# Polarisability of a two-dimensional layer and its nonlocal screening

A layer one cell thick has a dipole moment per area as its response to a field. Its polarisability per area, $\alpha$, is therefore the natural material constant. This section derives how $\alpha$ fixes the permittivity of a stack of layers and the screening by a single layer. It then solves a four-level model of an anisotropic layer, with phosphorene as the setting: a rectangular cell with unequal polarisabilities along its two edges. All parameters of the layer are assumed, so the numbers belong to the model.

## Conventions and general statement

SI units are used, with $\varepsilon_0$ the vacuum permittivity and all other permittivities relative. The layer lies in the plane $z=0$, and $x$ and $y$ run along the cell edges. All responses are linear and static. The dipole moment per area is

$$
p_x=\alpha_x E_x,\qquad p_y=\alpha_y E_y,\qquad p_z=\alpha_z \bar E_z ,
$$

where $E_x,E_y$ are the total tangential fields in the layer and $\bar E_z$ is the mean of the normal fields at its two faces. With these definitions $\alpha/\varepsilon_0$ is a length.

Let identical layers repeat along $z$ with period $L$ in vacuum, and let neighbouring layers act on each other through their laterally averaged fields.

**Field in the plane.** A uniform tangential field is the same inside and between the layers. The mean polarisation is $p_x/L=\alpha_xE_x/L$, so

$$
L(\varepsilon_{xx}-1)=\frac{\alpha_x}{\varepsilon_0},
$$

and likewise for $y$.

**Field along the normal.** The displacement $D$ is continuous, and the field between layers is $D/\varepsilon_0$. Hence $p_z=\alpha_zD/\varepsilon_0$. Represent the layer by a double layer of thickness $t$: inside it the field is lowered by $p_z/(\varepsilon_0t)$, which lowers the voltage by $p_z/\varepsilon_0$ for every $t$. The voltage over one period is $DL/\varepsilon_0-p_z/\varepsilon_0$. Dividing by $L$ gives the mean field $D/(\varepsilon_0\varepsilon_{zz})$, and therefore

$$
L\left(1-\frac1{\varepsilon_{zz}}\right)=\frac{\alpha_z}{\varepsilon_0}.
$$

The right-hand sides do not contain $L$. The permittivities do, and they tend to 1 as $L\to\infty$.

**Single layer.** For an in-plane charge density of wave vector $\mathbf q$, the screening function derived below is

$$
\varepsilon(\mathbf q)=\kappa+r(\theta)\,q,\qquad
r(\theta)=r_x\cos^2\theta+r_y\sin^2\theta,\qquad
r_i=\frac{\alpha_i}{2\varepsilon_0}.
$$

Here $\theta$ is the angle between $\mathbf q$ and $x$, and $\kappa$ is the mean permittivity of the two half-spaces around the layer. In Gaussian units $\alpha/\varepsilon_0$ becomes $4\pi\alpha$, so $r_i=2\pi\alpha_i$.

## The four-level cell

Each cell of area $A$ holds $N$ independent electrons. Each electron has a ground level $|0\rangle$ at energy zero and three excited levels $|x\rangle,|y\rangle,|z\rangle$ at $\Delta_x,\Delta_y,\Delta_z$. The nonzero matrix elements of position are $\langle i|r_i|0\rangle=d_i$ and their conjugates, with $d_i$ real. In a field $\mathbf F$ the Hamiltonian is

$$
H=\begin{pmatrix}
0&ed_xF_x&ed_yF_y&ed_zF_z\\
ed_xF_x&\Delta_x&0&0\\
ed_yF_y&0&\Delta_y&0\\
ed_zF_z&0&0&\Delta_z
\end{pmatrix}.
$$

For a field along axis $i$ two levels couple, and the ground energy is

$$
E_0=\frac{\Delta_i}{2}-\sqrt{\frac{\Delta_i^2}{4}+e^2d_i^2F_i^2}.
$$

The induced dipole is $-\partial E_0/\partial F_i$. Its slope at zero field is $2e^2d_i^2/\Delta_i$. For an oblique field, second-order perturbation theory gives $E_0=-\sum_i e^2d_i^2F_i^2/\Delta_i$, so the polarisability tensor is diagonal. The layer has

$$
\alpha_i=\frac{2Ne^2d_i^2}{A\Delta_i}.
$$

Two premises turn the cells into a sheet. The dipole of each cell is spread evenly over its area, and the cell responds to the local field as defined above. Any internal field of the double layer is thus contained in the effective gap $\Delta_z$. The wavelengths considered are long compared with the cell edges.

The assumed parameters are $A=0.15$ nm², $N=4$, $d_x=d_y=0.1$ nm, $d_z=0.05$ nm, $\Delta_x=2$ eV, $\Delta_y=3$ eV and $\Delta_z=6$ eV. They give

| Axis | $\alpha_i/\varepsilon_0$ (nm) | $r_i$ (nm) |
|---|---|---|
| $x$ | 4.83 | 2.41 |
| $y$ | 3.22 | 1.61 |
| $z$ | 0.402 | not used in in-plane screening |

The in-plane anisotropy comes from the gaps: with equal $d_x$ and $d_y$, $\alpha_x/\alpha_y=\Delta_y/\Delta_x$.

## The stack in closed form

In uniform fields the model gives

$$
\varepsilon_{xx}=1+\frac{2Ne^2d_x^2}{\varepsilon_0A\Delta_xL},\qquad
\varepsilon_{zz}=\left(1-\frac{2Ne^2d_z^2}{\varepsilon_0A\Delta_zL}\right)^{-1}.
$$

The second expression is positive and finite for $L>\alpha_z/\varepsilon_0$, a condition met by all three periods below.

| $L$ (nm) | $\varepsilon_{xx}$ | $\varepsilon_{yy}$ | $\varepsilon_{zz}$ | $L(\varepsilon_{xx}-1)$ (nm) | $L(1-1/\varepsilon_{zz})$ (nm) |
|---|---|---|---|---|---|
| 1 | 5.83 | 4.22 | 1.67 | 4.83 | 0.402 |
| 2 | 3.41 | 2.61 | 1.25 | 4.83 | 0.402 |
| 4 | 2.21 | 1.80 | 1.11 | 4.83 | 0.402 |

The last two columns repeat the polarisabilities of the four-level cell, as the general statement requires.

## From the stack to the single layer

One plane wave joins the two parts of the general statement. Put the same external charge density $\sigma\,e^{i\mathbf q\cdot\boldsymbol\rho}$ into every layer of the stack. A charged sheet of amplitude $s$ in vacuum has the potential

$$
\frac{s}{2\varepsilon_0q}\,e^{-q|z|}.
$$

Summing over all sheets gives, in the plane of any layer,

$$
\phi=\frac{s}{2\varepsilon_0q}\left(1+2\sum_{n=1}^{\infty}e^{-nqL}\right)
=\frac{s}{2\varepsilon_0q}\coth\frac{qL}{2}.
$$

By mirror symmetry the normal fields at the two faces of a layer are opposite, so $\bar E_z=0$ and $p_z=0$. The tangential field is $-i\mathbf q\phi$. The induced charge is minus the divergence of the in-plane dipole density:

$$
\sigma_{\rm ind}=-(\alpha_xq_x^2+\alpha_yq_y^2)\phi=-2\varepsilon_0r(\theta)q^2\phi .
$$

Insert $s=\sigma+\sigma_{\rm ind}$ and solve for $\phi$. The ratio of the potential without polarisation to the potential with it is

$$
\boxed{\;\varepsilon(\mathbf q,L)=1+r(\theta)\,q\coth\frac{qL}{2}\;}
$$

This closed form has two limits:

- For $q\to0$ at fixed $L$, $\coth(qL/2)\to2/(qL)$ and $\varepsilon\to1+2r(\theta)/L$. Along $x$ this is $1+\alpha_x/(\varepsilon_0L)$, the bulk result.
- For $L\to\infty$ at fixed $q$, $\coth(qL/2)\to1$ and $\varepsilon\to1+r(\theta)q$, the single layer in vacuum.

The contribution of all other layers is the difference

$$
\varepsilon(\mathbf q,L)-[1+r(\theta)q]=\frac{2r(\theta)q}{e^{qL}-1},
$$

which falls exponentially once $qL\gg1$. For $\mathbf q$ along $x$ and $L=4$ nm:

| $q$ (nm⁻¹) | Single layer | Stack | Part due to other layers |
|---|---|---|---|
| 0.1 | 1.24 | 2.22 | 0.981 |
| 0.5 | 2.21 | 2.58 | 0.378 |
| 2 | 5.83 | 5.83 | 0.00324 |

The bulk limit for this period is 2.21. At the smallest $q$ the stack is closer to the bulk limit than to the single layer; at the largest $q$ the order is reversed. The single layer itself has $\varepsilon\to1$ as $q\to0$, so a constant permittivity cannot replace the function $1+rq$.

The curve of the stack leaves the bulk limit as $q$ grows and merges with the straight line of the single layer. Both screening functions are plotted for $\mathbf q$ along $x$, with $r_x=2.41$ nm and the period of the stack held at $L=4$ nm; the horizontal line marks the bulk limit for this period.

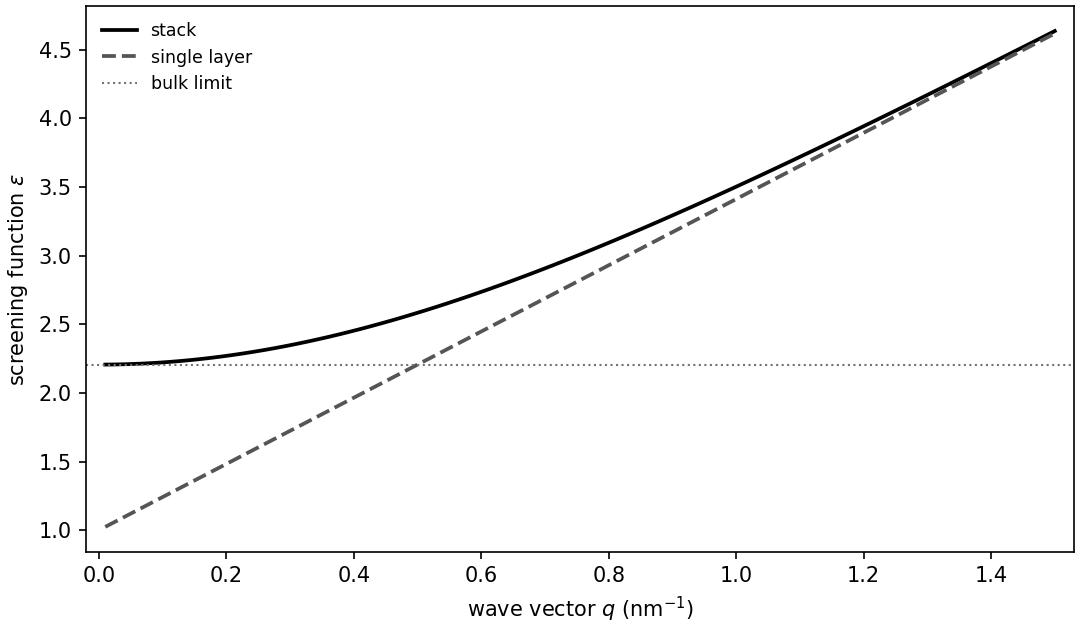

## A layer between two half-spaces

Let one layer separate half-spaces of permittivity $\varepsilon_1$ and $\varepsilon_2$. The potential is $\phi e^{-q|z|}$ on both sides, so again $\bar E_z=0$. Gauss's law across the sheet reads

$$
\varepsilon_0(\varepsilon_1+\varepsilon_2)q\phi=\sigma-2\varepsilon_0r(\theta)q^2\phi .
$$

With $\kappa=(\varepsilon_1+\varepsilon_2)/2$,

$$
\phi(\mathbf q)=\frac{\sigma}{2\varepsilon_0q\,[\kappa+r(\theta)q]} .
$$

The denominator contains the stated $\varepsilon(\mathbf q)$, measured relative to the potential of the same charge in vacuum. The surroundings and the layer contribute equally at $q=\kappa/r(\theta)$. For vacuum above and an assumed permittivity of 4 below, $\kappa=2.5$, and the length $r_x/\kappa$ is 0.965 nm.

## The interaction in real space

Two charges $e$ lie in the layer at separation $\rho$. Their interaction energy $U$ is the Fourier integral of $e^2/\{2\varepsilon_0q[\kappa+r(\theta)q]\}$.

**Equal polarisabilities.** For $r_x=r_y=r_0$ the angular integral gives a Bessel function:

$$
U(\rho)=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\frac{J_0(q\rho)}{\kappa+r_0q}\,dq .
$$

Set $t=r_0q/\kappa$ and $X=\kappa\rho/r_0$. Write $1/(1+t)=\int_0^\infty e^{-s(1+t)}ds$ and use

$$
\int_0^\infty J_0(Xt)e^{-st}dt=\frac1{\sqrt{s^2+X^2}} .
$$

The substitution $s=Xu$ then gives

$$
\int_0^\infty\frac{J_0(Xt)}{1+t}dt=\int_0^\infty\frac{e^{-Xu}}{\sqrt{1+u^2}}du=\frac{\pi}{2}\,[\mathbf H_0(X)-Y_0(X)],
$$

where the last step is the standard integral representation of the Struve function $\mathbf H_0$ minus the Neumann function $Y_0$. The result is the Rytova–Keldysh potential,

$$
U(\rho)=\frac{e^2}{8\varepsilon_0r_0}\left[\mathbf H_0\!\left(\frac{\kappa\rho}{r_0}\right)-Y_0\!\left(\frac{\kappa\rho}{r_0}\right)\right].
$$

For $X\gg1$ the integral over $u$ tends to $1/X$, and $U\to e^2/(4\pi\varepsilon_0\kappa\rho)$. For $X\ll1$, $\mathbf H_0\to0$ and $Y_0$ gives a logarithm:

$$
U\to-\frac{e^2}{4\pi\varepsilon_0r_0}\left[\ln\frac{X}{2}+\gamma\right],
$$

with $\gamma$ Euler's constant.

**Unequal polarisabilities.** Now $r$ depends on $\theta$, and the radial integral is done first. Define

$$
g(w)=\int_0^\infty\frac{\cos t}{t+w}dt=\sin w\left[\frac\pi2-\mathrm{Si}(w)\right]-\cos w\,\mathrm{Ci}(w).
$$

For a separation at angle $\varphi$ to $x$,

$$
U(\rho,\varphi)=\frac{e^2}{8\pi^2\varepsilon_0}\int_0^{2\pi}\frac{d\theta}{r(\theta)}\;
g\!\left(\frac{\kappa\rho\,|\cos(\theta-\varphi)|}{r(\theta)}\right).
$$

For $r_x=r_y$ this returns the Rytova–Keldysh potential.

At separations small compared with $r_x/\kappa$ and $r_y/\kappa$, but still long compared with the cell, the term $r(\theta)q$ dominates. The kernel becomes $e^2/[2\varepsilon_0(r_xq_x^2+r_yq_y^2)]$. Scaling each wave-vector component by $\sqrt{r_i}$ turns it into the two-dimensional Coulomb kernel, and

$$
U\simeq-\frac{e^2}{4\pi\varepsilon_0\sqrt{r_xr_y}}\ln\sqrt{\frac{x^2}{r_x}+\frac{y^2}{r_y}}+\text{const}.
$$

At equal separation the energies along the two axes therefore differ by

$$
U(\rho,0)-U(\rho,\pi/2)\to\frac{e^2}{8\pi\varepsilon_0\sqrt{r_xr_y}}\ln\frac{r_x}{r_y}.
$$

In this regime the interaction is stronger along the more polarisable axis.

The full angular integral at $\rho=2$ nm gives the following energies. The middle column is the Rytova–Keldysh value for an isotropic layer with $r_0=\sqrt{r_xr_y}=1.97$ nm.

| $\kappa$ | $U$ along $x$ (meV) | Isotropic (meV) | $U$ along $y$ (meV) |
|---|---|---|---|
| 1 | 577 | 546 | 514 |
| 2.5 | 277 | 263 | 248 |

In both rows the isotropic value lies between the two axial values, and the interaction is stronger along $x$.

## Problems

**1.** A uniform slab of thickness $h$ and in-plane permittivity $\varepsilon_s$ is to have the same $\alpha_x$ as the model layer. Find $\varepsilon_s$ for $h=0.5$ nm and for $h=1$ nm.

*Solution.* The dipole moment per area is $\varepsilon_0(\varepsilon_s-1)hE_x$, so $\varepsilon_s=1+\alpha_x/(\varepsilon_0h)$. The two thicknesses give 10.7 and 5.83. A value of $\alpha_x$ thus fixes the product $h(\varepsilon_s-1)$, not its two factors.

**2.** For $\mathbf q$ along $x$ with $q=0.5$ nm⁻¹, find the period at which the other layers of the stack add 1 % to the single-layer value of $\varepsilon$.

*Solution.* With $\eta$ the required fraction, set $2r_xq/(e^{qL}-1)=\eta(1+r_xq)$. Then

$$
L=\frac1q\ln\left[1+\frac{2r_xq}{\eta(1+r_xq)}\right],
$$

which is 9.41 nm. The period scales as $1/q$ apart from the logarithm, so a smaller wave vector requires a larger separation for the same fraction.